# Stripe width of a ferroelectric film between two thick dielectrics

## Question

I have a ferroelectric film of thickness $t_F$ between two thick dielectric layers in a gate stack. Its polarization splits into antiparallel stripes, $+P$ and $-P$ along the film normal, each of width $w$. A domain wall costs an energy $s$ per wall area. My notes give

$$w^2=\frac{\pi^3\varepsilon_0\left[\varepsilon_D+\sqrt{\varepsilon_x\varepsilon_z}\right]s\,t_F}{7\,\zeta(3)\,P^2}.$$

Here $\varepsilon_x$ and $\varepsilon_z$ are the background permittivities of the ferroelectric and $\varepsilon_D$ is that of the dielectric. Where do the $7\zeta(3)$ and the square root come from, and how thick is "thick"? What would it give for BaTiO$_3$ between SiO$_2$ layers?

## Answer

The width balances two energies. Narrow stripes need many walls, and wide stripes carry a large stray field. The $7\zeta(3)$ comes from the Fourier series of a square wave, and the square root from the anisotropic Laplace equation in the film. I solve the problem for finite layers first, so that the meaning of "thick" follows from the solution.

### 1. Premises and conventions

SI units are used, and all permittivities written without $\varepsilon_0$ are relative and positive.

1. The film fills $|z|<t_F/2$. A dielectric of thickness $d$ and isotropic permittivity $\varepsilon_D$ lies on each side. Grounded metal planes sit at $z=\pm(t_F/2+d)$. Nothing depends on $y$, and there is no free charge between the metal planes.
2. The film's polarization is $P_s(x)\,\hat z+\mathbf p$. The first part is fixed in magnitude: $P_s=+P$ for $0<x<w$ and $P_s=-P$ for $w<x<2w$, repeated with period $2w$. The second part is the linear response to the field, $p_i=\varepsilon_0(\varepsilon_i-1)E_i$ with $i=x,z$.
3. The walls are planes normal to $x$, with no thickness. Their energy $s$ per wall area does not depend on $w$ and does not include the stray-field energy computed below.
4. The stripe width minimizes the total energy per film area.

The "background" permittivities therefore describe the linear response that remains when $P_s$ is held fixed.

### 2. The energy that has to be minimized

The energy of the field is $\frac12\varepsilon_0E^2$ per volume. The linear polarization stores a further $\frac12\sum_i p_i^2/[\varepsilon_0(\varepsilon_i-1)]$, which equals $\frac12\varepsilon_0\sum_i(\varepsilon_i-1)E_i^2$. Together they give

$$U=\frac12\int \varepsilon_0\sum_i\varepsilon_iE_i^2\,dV .$$

The same form holds in the dielectrics with $\varepsilon_i=\varepsilon_D$. The metal planes are held at zero potential, so the voltage source does no work and no further term appears.

The displacement is $D_i=\varepsilon_0\varepsilon_iE_i+P_s\delta_{iz}$, with $P_s=0$ outside the film. Hence

$$U=\frac12\int\mathbf E\cdot\mathbf D\,dV-\frac12\int E_zP_s\,dV .$$

The first integral vanishes. To see this, write $\mathbf E=-\nabla\varphi$ and integrate by parts. The volume term contains $\nabla\cdot\mathbf D=0$. The surface terms vanish because $\varphi=0$ on the metal and because the fields are periodic in $x$. At the internal interfaces $\varphi$ and $D_z$ are continuous, so nothing is left there either.

In the second integral $P_s$ does not depend on $z$ within the film. With $E_z=-\partial_z\varphi$ the integral over $z$ can be done at once. The stray-field energy per film area is

$$W=\frac12\Big\langle P_s(x)\left[\varphi(x,t_F/2)-\varphi(x,-t_F/2)\right]\Big\rangle ,$$

where the brackets denote the average over one period in $x$. The task is now to find the potential at the two faces of the film.

### 3. Fourier series of the stripes

The square wave is odd about $x=0$, so it is a sine series:

$$P_s(x)=\sum_nP_n\sin k_nx,\qquad k_n=\frac{n\pi}{w}.$$

Its coefficients are

$$P_n=\frac1w\int_0^{2w}P_s(x)\sin k_nx\,dx=\frac{2P}{n\pi}\left(1-\cos n\pi\right).$$

Thus $P_n=4P/(n\pi)$ for odd $n$ and $P_n=0$ for even $n$. The average of $P_s$ is zero, so equal stripes have no $n=0$ term.

### 4. Potential of one harmonic

In the film, $\nabla\cdot(P_s\hat z)=\partial_zP_s=0$. The walls carry no bound charge either, since $P_s\hat z$ is parallel to them. The sources therefore sit at the film's faces, and inside the film

$$\varepsilon_x\,\partial_x^2\varphi+\varepsilon_z\,\partial_z^2\varphi=0 .$$

For a dependence $\sin kx$ this gives $\partial_z^2\varphi=\kappa^2\varphi$ with

$$\kappa=k\sqrt{\varepsilon_x/\varepsilon_z}.$$

In the dielectrics the decay constant is $k$ itself.

The solution is unique: the difference of two solutions would have no source, so its energy $U$ would be zero and its field would vanish. If $\varphi(x,z)$ is the solution, then $-\varphi(x,-z)$ satisfies the same equations and boundary conditions. Hence $\varphi$ is odd in $z$, and it is enough to treat $z>0$.

Let $V_n$ be the amplitude of the potential at the upper face. The functions that are odd in the film, continuous at the face and zero on the metal are

$$\varphi_n=V_n\sin kx\,\frac{\sinh\kappa z}{\sinh(\kappa t_F/2)}\quad\text{(film)},$$

$$\varphi_n=V_n\sin kx\,\frac{\sinh k(t_F/2+d-z)}{\sinh kd}\quad\text{(dielectric)}.$$

Continuity of $D_z$ at $z=t_F/2$ requires

$$P_n-\varepsilon_0\varepsilon_z\kappa V_n\coth\frac{\kappa t_F}{2}=\varepsilon_0\varepsilon_DkV_n\coth kd .$$

Now $\varepsilon_z\kappa=k\sqrt{\varepsilon_x\varepsilon_z}$, which is the origin of the square root. Solving for the amplitude gives

$$V_n=\frac{P_n}{\varepsilon_0k_n\left[\varepsilon_D\coth k_nd+\sqrt{\varepsilon_x\varepsilon_z}\,\coth(\kappa_nt_F/2)\right]} .$$

### 5. Stray-field energy for finite layers

Because $\varphi$ is odd in $z$, the two faces contribute equally and $W=\langle P_s(x)\,\varphi(x,t_F/2)\rangle$. Different harmonics are orthogonal, and $\langle\sin^2k_nx\rangle=\frac12$. Therefore

$$W=\frac12\sum_{n\ \mathrm{odd}}P_nV_n=\frac{8P^2w}{\pi^3\varepsilon_0}\sum_{n\ \mathrm{odd}}\frac{1}{n^3\left[\varepsilon_D\coth k_nd+\sqrt{\varepsilon_x\varepsilon_z}\coth(\kappa_nt_F/2)\right]} .$$

Two powers of $1/n$ come from $P_n^2$ and the third from $1/k_n$.

### 6. Thick layers

When $k_1d$ and $\kappa_1t_F/2$ are both large, every hyperbolic cotangent tends to 1. Define

$$S=\varepsilon_D+\sqrt{\varepsilon_x\varepsilon_z}.$$

The remaining sum follows by removing the even terms from the zeta series:

$$\sum_{n\ \mathrm{odd}}\frac1{n^3}=\zeta(3)-\frac{\zeta(3)}{2^3}=\frac{7\,\zeta(3)}{8}.$$

The stray-field energy of thick layers is then

$$W_\infty(w)=\frac{7\,\zeta(3)\,P^2}{\pi^3\varepsilon_0S}\,w .$$

It is proportional to $w$ and contains neither $t_F$ nor $d$. The reason is visible in the potential. In this limit it falls off from each face as $e^{-k_nu}$ into the dielectric and as $e^{-\kappa_nu}$ into the film, where $u$ is the distance from the face. The slowest decay length in the dielectric is $w/\pi$. In the film it is $(w/\pi)\sqrt{\varepsilon_z/\varepsilon_x}$. The fields of the two faces do not overlap, and neither reaches the metal.

### 7. Minimization

There is one wall per length $w$, and each wall has height $t_F$. The wall energy per film area is $s\,t_F/w$, so the total is

$$F_\infty(w)=\frac{s\,t_F}{w}+\frac{7\,\zeta(3)\,P^2}{\pi^3\varepsilon_0S}\,w .$$

Setting the derivative to zero gives

$$\frac{s\,t_F}{w_0^2}=\frac{7\,\zeta(3)\,P^2}{\pi^3\varepsilon_0S},$$

and hence

$$\boxed{\,w_0^2=\frac{\pi^3\varepsilon_0\left[\varepsilon_D+\sqrt{\varepsilon_x\varepsilon_z}\right]s\,t_F}{7\,\zeta(3)\,P^2}\,}$$

The second derivative $2st_F/w^3$ is positive for every $w>0$, so this is the minimum of $F_\infty$. At $w_0$ the wall energy and the stray-field energy are equal, and their sum is $F_0=2st_F/w_0$. For any other width,

$$\frac{F_\infty(w)}{F_0}=\frac12\left(\frac{w}{w_0}+\frac{w_0}{w}\right).$$

Doubling or halving the width thus raises the energy by the same factor, $5/4$.

The minimization for thick layers is plotted with the width in units of $w_0$ and the energies in units of $F_0$, so that no material parameter remains. The wall and stray-field energies cross at $w_0$, where their sum has its minimum. The total reaches $5F_0/4$ at half and at twice this width, so it rises more steeply towards narrow stripes than towards wide ones.

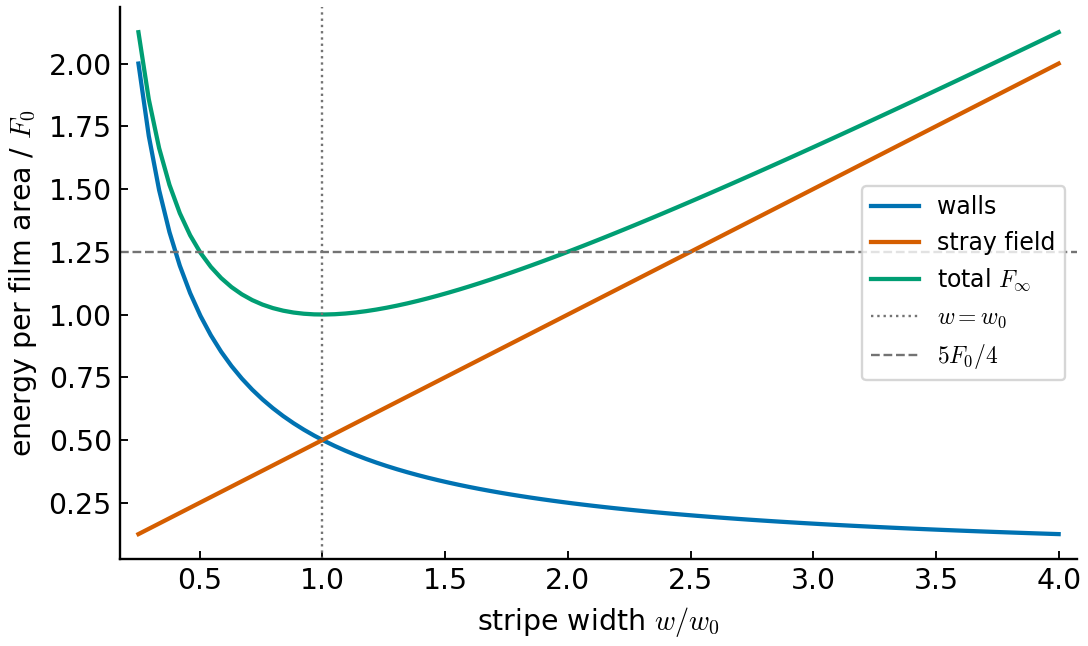

### 8. How thick is "thick"?

Let $F(w)=st_F/w+W(w)$ be the energy with finite layers. I now show that its minimum lies close to $w_0$. Define

$$C(w)=\max\left\{\coth\frac{\pi d}{w},\ \coth\left(\frac{\pi t_F}{2w}\sqrt{\frac{\varepsilon_x}{\varepsilon_z}}\right)\right\}.$$

**Bounds on $W$.** The hyperbolic cotangent of a positive argument exceeds 1 and decreases with its argument. Every bracket in the sum of section 5 therefore lies between $S$ and $S\,C(w)$, so

$$\frac{W_\infty(w)}{C(w)}\le W(w)\le W_\infty(w).$$

**$W$ increases with $w$.** Each term of $W$ is the reciprocal of a sum of functions $q\coth(cq)$ with $q=1/w$, $c>0$ and positive weights. The derivative of such a function is

$$\frac{\sinh(cq)\cosh(cq)-cq}{\sinh^2(cq)}>0,$$

because $\sinh y\cosh y=\frac12\sinh2y>y$ for $y>0$. The functions grow with $q$, so $W$ grows with $w$.

**Wide stripes lose.** Write $C_3=C(3w_0)$ and suppose $C_3<3/2$. At $w_0$ the field part of $F_\infty$ is $F_0/2$, hence $W_\infty(3w_0)=3F_0/2$. For every $w\ge3w_0$,

$$F(w)>W(w)\ge W(3w_0)\ge\frac{3F_0}{2C_3}>F_0\ge F(w_0).$$

The last step uses $W\le W_\infty$. No minimum can lie at $w\ge3w_0$. Since $F$ is continuous and diverges for $w\to0$, a minimum exists at some $w_*<3w_0$.

**Location of the minimum.** For $w<3w_0$ we have $C(w)\le C_3$, and therefore $F(w)\ge F_\infty(w)/C_3$. With $F(w_*)\le F(w_0)\le F_0$ this gives

$$\frac12\left(\frac{w_*}{w_0}+\frac{w_0}{w_*}\right)\le C_3 .$$

The left side is $\cosh\ln(w_*/w_0)$, and $\cosh y\ge1+y^2/2$. So

$$\left|\ln\frac{w_*}{w_0}\right|\le\sqrt{2(C_3-1)} .$$

Since $\coth y-1=2/(e^{2y}-1)$, the bound falls exponentially with the layer thicknesses measured in units of $w_0$. The condition is that $w_0$ be small against $d$ and against $t_F\sqrt{\varepsilon_x/\varepsilon_z}$. The anisotropy enters because it sets how deep the stray field reaches into the film.

### 9. Are equal widths stable?

Equal widths were a premise, and it can be tested against a small imbalance. Keep the period $2w$, but let the up-stripe take the fraction $(1+m)/2$ of it. The number of walls is unchanged. Two parts of the field energy change.

**The average polarization** is now $mP$. It creates uniform fields $E_F$ in the film and $E_D$ in each dielectric. Grounding requires $E_Ft_F+2E_Dd=0$, and continuity of $D_z$ requires $\varepsilon_0\varepsilon_DE_D=\varepsilon_0\varepsilon_zE_F+mP$. Eliminating $E_D$ and inserting $E_F$ into $-\frac12E_F\,mP\,t_F$ gives the cost

$$W_{\mathrm{av}}=\frac{m^2P^2}{2\varepsilon_0\left[\varepsilon_z/t_F+\varepsilon_D/(2d)\right]} .$$

**The harmonics**, with $x$ measured from the middle of an up-stripe, have cosine amplitudes $4P\sin[n\pi(1+m)/2]/(n\pi)$. For thick layers their energy is

$$\frac{8P^2w}{\pi^3\varepsilon_0S}\sum_{n\ge1}\frac{\sin^2[n\pi(1+m)/2]}{n^3} .$$

Use $\sin^2[n\pi(1+m)/2]=\frac12[1-(-1)^n\cos n\pi m]$. The second derivative of the sum at $m=0$ is $\frac{\pi^2}{2}\sum(-1)^n/n=-\frac{\pi^2}{2}\ln2$. Differentiating term by term is allowed because $\sum(-1)^n\cos(n\pi m)/n$ converges uniformly near $m=0$. To second order in $m$ the harmonics thus gain $2\ln2\,P^2w\,m^2/(\pi\varepsilon_0S)$.

The cost exceeds the gain if

$$w<w_s=\frac{\pi S}{4\ln2\left[\varepsilon_z/t_F+\varepsilon_D/(2d)\right]} .$$

The energy is even in $m$, so $w$ and $m$ do not mix at second order. If $w_0<w_s$, the equal stripes of width $w_0$ are a local minimum of the thick-layer energy in both variables.

### 10. BaTiO$_3$ between SiO$_2$ layers

Take a BaTiO$_3$ film with its polar axis along the normal and stripes that repeat along an $a$ axis. In this model the ions are held in the positions that give $\pm P$, so the remaining linear response is electronic. I assume it to be isotropic and set both $\varepsilon_x$ and $\varepsilon_z$ to the compiled mean high-frequency constant. The polarization, the wall energy and the permittivity of SiO$_2$ are assumed parameters, so the width below is the model's.

| Quantity | Value | Origin |
|---|---|---|
| $t_F$ | 200 nm | given |
| $d$, each side | 200 nm | given |
| $\varepsilon_x=\varepsilon_z$ | 5.75 | compiled value, Jiangang He 2017 |
| $\varepsilon_D$ | 3.9 | assumed |
| $P$ | 0.25 C/m² | assumed |
| $s$ | 0.01 J/m² | assumed |
| $a$ | 3.994 Å | compiled value at 300 K, Wikipedia |

The permittivity sum is $S=$ 9.65. The boxed formula then gives a stripe width

$$w_0=\sqrt{\frac{\pi^3\varepsilon_0S\,s\,t_F}{7\,\zeta(3)\,P^2}}$$

of **3.17 nm**, or 7.95 lattice constants $a$. The minimum energy $F_0$ is 1.26 J/m², half of it in the walls and half in the stray field. The slowest harmonic of the potential decays into the SiO$_2$ over $w_0/\pi$, which is 1.01 nm.

Both conditions are met. The bound of section 8 limits $|\ln(w_*/w_0)|$ to at most 9.4 × 10⁻¹⁵, so finite layer thickness leaves the printed width unchanged. The stability limit $w_s$ of section 9 is 284 nm, which is larger than $w_0$.